\section*{How strong must the caustic be? A two-site model of HF scrubbing}

Gas containing 100 ppm of HF at a total pressure of 10⁵ Pa meets dilute NaOH on the packing of a scrubber. The HF partial pressure is $p=$ 10 Pa. This guide finds the hydroxide concentration above which extra caustic no longer speeds up absorption. Cover the text below each question until you have an answer.

\subsection*{Premises}

Consider one spot on the packing at steady state. The liquid there is a stagnant film of thickness $\delta$ backed by a well-mixed bulk. The premises are:
\begin{itemize}
\item Dissolved HF is treated as a single species, with concentration $a$ and diffusivity $D_A$. Hydroxide has concentration $b$ and a constant effective diffusivity $D_{OH}$. Both obey Fick's law.
\item One mole of HF consumes $n$ moles of hydroxide, irreversibly and instantly, so the two cannot coexist: $ab=0$. For $\mathrm{HF+OH^-\to F^-+H_2O}$, $n=1$.
\item The bulk holds hydroxide at a fixed concentration $C>0$ and no HF. Hydroxide does not enter the gas.
\item At the interface the HF pressure is $Ha$, with $H$ a constant. The gas film passes a flux $k_G(p-Ha)$.
\end{itemize}

The coefficient $k_L=D_A/\delta$ is that of HF without reaction. The matching coefficient for hydroxide is
\begin{equation}
k_{OH}=\frac{D_{OH}}{\delta}=k_L\frac{D_{OH}}{D_A}.
\end{equation}

\subsection*{Two sites}

Replace the film by two sites. Site S is the interface, with unknown concentrations $a_S$ and $b_S$. Site B is the bulk, with $a=0$ and $b=C$. HF passes from S to B at the rate $k_La_S$ per unit area, and is consumed on arrival. Hydroxide passes from B to S at the rate $k_{OH}(C-b_S)$, and is consumed at S.

\textbf{Predict:} what balance must the HF flux $J$ from the gas satisfy at site S?

Each mole of HF that arrives either moves on to B or reacts at S with $n$ moles of hydroxide. Hence
\begin{equation}
J=k_G(p-Ha_S)=k_La_S+\frac{k_{OH}}{n}(C-b_S),\qquad a_Sb_S=0.
\label{balance}
\end{equation}
Since $a_S\ge 0$, the flux cannot exceed $k_Gp$. It reaches this ceiling when $a_S=0$.

\subsection*{Case 1: no HF at the interface}

\textbf{Predict:} set $a_S=0$. What could make this solution impossible?

Equation (\ref{balance}) gives $J=k_Gp$ and
\begin{equation}
b_S=C-\frac{nk_Gp}{k_{OH}}.
\end{equation}
A concentration cannot be negative, so this case requires $C\ge C^*$, where
\begin{equation}
C^*=\frac{nk_Gp}{k_{OH}}=\frac{n\,k_G\,p\,D_A}{k_L\,D_{OH}}.
\label{critical}
\end{equation}
This is the critical caustic strength. Above it, added hydroxide raises $b_S$ by the same amount as $C$. The difference $C-b_S$, which drives hydroxide to the interface, stays at $C^*$, and so the flux stays at $k_Gp$.

\subsection*{Case 2: no hydroxide at the interface}

\textbf{Predict:} below $C^*$, does the flux fall in proportion to $C$?

Set $b_S=0$ in equation (\ref{balance}) and solve for $a_S$:
\begin{equation}
a_S=\frac{k_Gp}{k_L+k_GH}\left(1-\frac{C}{C^*}\right).
\label{surface}
\end{equation}
This is nonnegative when $C\le C^*$. Substitution into $J=k_G(p-Ha_S)$ gives
\begin{equation}
\frac{J}{k_Gp}=1-\phi\left(1-\frac{C}{C^*}\right),\qquad
\phi=\frac{k_GH}{k_L+k_GH}.
\label{below}
\end{equation}
The flux is linear in $C$ but not proportional to it: as $C\to0$, the fraction $1-\phi$ of the ceiling remains, because the model keeps the bulk free of HF. The two cases meet at $C=C^*$, where $a_S=b_S=0$. The graph of $J$ against $C$ therefore has a kink there, followed by a flat line.

Notice what is missing from equation (\ref{critical}): $H$. Solubility sets how much flux is lost below the threshold, but not where the threshold lies.

\subsection*{Numbers}

The transfer parameters are assumed: $k_G=$ 10⁻⁵ mol/(m$^2$\,s\,Pa), $k_L=$ 10⁻⁴ m/s, $D_A=$ 2 × 10⁻⁹ m$^2$/s and $D_{OH}=$ 4 × 10⁻⁹ m$^2$/s. They imply a film thickness of 20 $\mu$m and a flux ceiling of 1.00 × 10⁻⁴ mol/(m$^2$\,s). Equation (\ref{critical}) then gives
\begin{center}
$C^*=$ 0.500 mol/m$^3$.
\end{center}

For the HF model, assume $H=$ 0.01 Pa\,m$^3$/mol. To make the kink easier to see, add a fictitious gas with an assumed $H=$ 10 Pa\,m$^3$/mol and all other parameters unchanged. The values of $\phi$ are 9.99 × 10⁻⁴ and 0.500, respectively.

\textbf{Predict:} which columns of the table will change between the last two rows?

\begin{center}
\begin{tabular}{cccc}
\hline
$C$ (mol/m$^3$) & $b_S$ (mol/m$^3$) & $J/(k_Gp)$, HF model & $J/(k_Gp)$, fictitious gas\\
\hline
0.2 & 0 & 0.9994 & 0.7000\\
0.500 & 0 & 1 & 1\\
2 & 1.50 & 1 & 1\\
\hline
\end{tabular}
\end{center}

Between the last two rows $C$ and $b_S$ rise, while both fluxes stand still. In the first row the HF model loses 0.0599 percent of its ceiling and the fictitious gas loses 30 percent. With these parameters, crossing the threshold changes the HF flux far less than it changes the flux of the less soluble gas.

The meeting of Case 2 and Case 1 at $C=C^*$ is plotted here as $J/(k_Gp)$ against $C$ for the HF model ($H=$ 0.01 Pa\,m$^3$/mol) and the fictitious gas ($H=$ 10 Pa\,m$^3$/mol), with $p=$ 10 Pa and the transfer parameters above held fixed. The fictitious gas climbs along a straight line to a kink at $C^*=$ 0.500 mol/m$^3$ and then stays flat, while the HF curve lies so close to the ceiling throughout that its kink at the same $C^*$ is hardly visible.

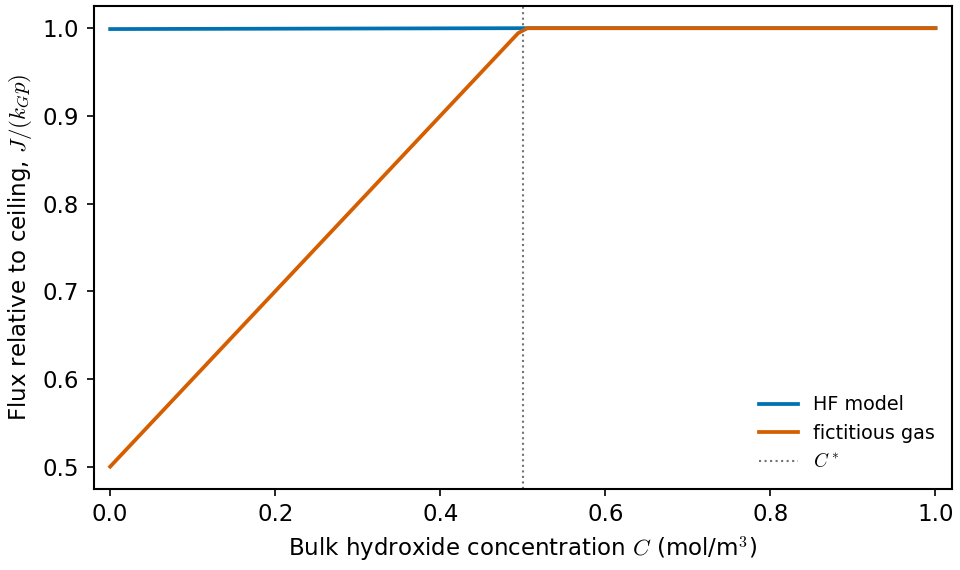

\subsection*{Comparison with the continuous film}

\textbf{Predict:} two sites replace a whole concentration profile. How large is the error in $J$?

Let $x$ run from the interface into the liquid. Below $C^*$, HF and hydroxide meet at a reaction plane at depth $x_R$. HF falls linearly from $a_S$ to zero over $x_R$, and hydroxide falls linearly from $C$ to zero over the remaining distance. The fluxes at the plane must match:
\begin{equation}
J=\frac{D_Aa_S}{x_R}=\frac{D_{OH}C}{n(\delta-x_R)}.
\label{plane}
\end{equation}
Multiply the first equality by $x_R$ and the second by $\delta-x_R$, then add:
\begin{equation}
J\delta=D_Aa_S+\frac{D_{OH}C}{n}.
\end{equation}
Division by $\delta$ reproduces equation (\ref{balance}) with $b_S=0$. The gas-side law is also the same, so the error in $J$ is zero.

The second equality in equation (\ref{plane}) also locates the plane:
\begin{equation}
\frac{x_R}{\delta}=1-\frac{k_{OH}C}{nJ}.
\label{depth}
\end{equation}
In the HF model at $C=$ 0.2 mol/m$^3$, the plane lies 12.0 $\mu$m below the interface. As $C$ rises to $C^*$, $J$ tends to $k_Gp$ and $x_R$ tends to zero.

Above $C^*$ the plane stays at the interface. Hydroxide then falls linearly from $C$ to $b_S$ across the whole film, and its flux must be
\begin{equation}
\frac{D_{OH}(C-b_S)}{\delta}=nk_Gp.
\end{equation}
This is Case 1 again. The general film statement and the two-site model therefore agree on both sides of the threshold: the reaction plane is at the interface when
\begin{equation}
C\ge\frac{n\,k_G\,p\,D_A}{k_L\,D_{OH}},
\end{equation}
and the flux is then $k_Gp$.

The reason is a conserved combination. Let $r$ be the local reaction rate in moles of HF per unit volume and time. Steady diffusion requires $D_Aa''=r$ and $D_{OH}b''=nr$, so
\begin{equation}
\frac{d^2}{dx^2}\left(D_{OH}b-nD_Aa\right)=0.
\end{equation}
The combination is a straight line across the film, even through the reaction plane. Two end values fix a straight line, and the two sites supply them.

\subsection*{Check yourself}

Keep the transfer parameters and the caustic at 0.2 mol/m$^3$. At what HF content of the gas does this caustic become just strong enough?

Set $C=C^*$ in equation (\ref{critical}) and solve for the pressure:
\begin{equation}
p=\frac{C\,k_L\,D_{OH}}{n\,k_G\,D_A}.
\end{equation}
At the stated total pressure this corresponds to 40 ppm. If the gas loses HF along the tower while the transfer parameters stay constant, the required caustic strength falls in proportion to $p$. The gas inlet then sets the highest requirement.